The negative stretch of the dashed curve isn't uphill diffusion. It comes from the origin chosen for the Boltzmann–Matano analysis: the markers moved with the lattice during the anneal, so they no longer show where $x$ should be zero.

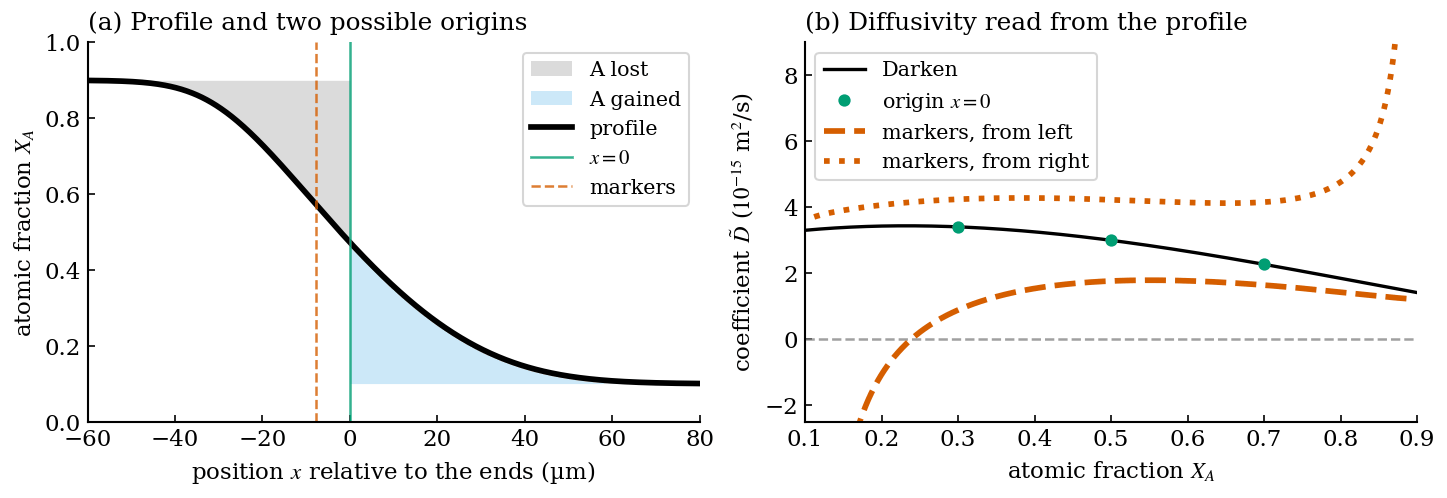

For this computed model couple (equal atomic volumes, $t=10^5$ s), the method evaluates

$$\tilde D(X_A)=-\frac{1}{2t}\,\frac{1}{dX_A/dx}\int_{X_{\rm end}}^{X_A}(x-x_0)\,dX.$$

You set two things: the origin $x_0$ and the end where integration starts. In (a), the green line makes the grey and blue areas equal, so either end gives the same $\tilde D$. Slide it to the orange line and grey shrinks while blue grows; now the two ends disagree by

$$\delta\tilde D=\frac{|x_0|\,\Delta X}{2t\,|dX_A/dx|},$$

where $\Delta X=0.8$ is the composition step.

Try it backwards at $X_A=0.5$. The orange curves in (b) are about $2.4\times10^{-15}$ m²/s apart, and the slope in (a) is about $0.0125$ per µm. That gives $|x_0|\approx7.5$ µm; compare the spacing of the vertical lines.

Each orange curve goes astray towards the end opposite its start, where the origin error has accumulated and is divided by a vanishing slope. So integrate from both ends, and shift $x_0$ until they agree.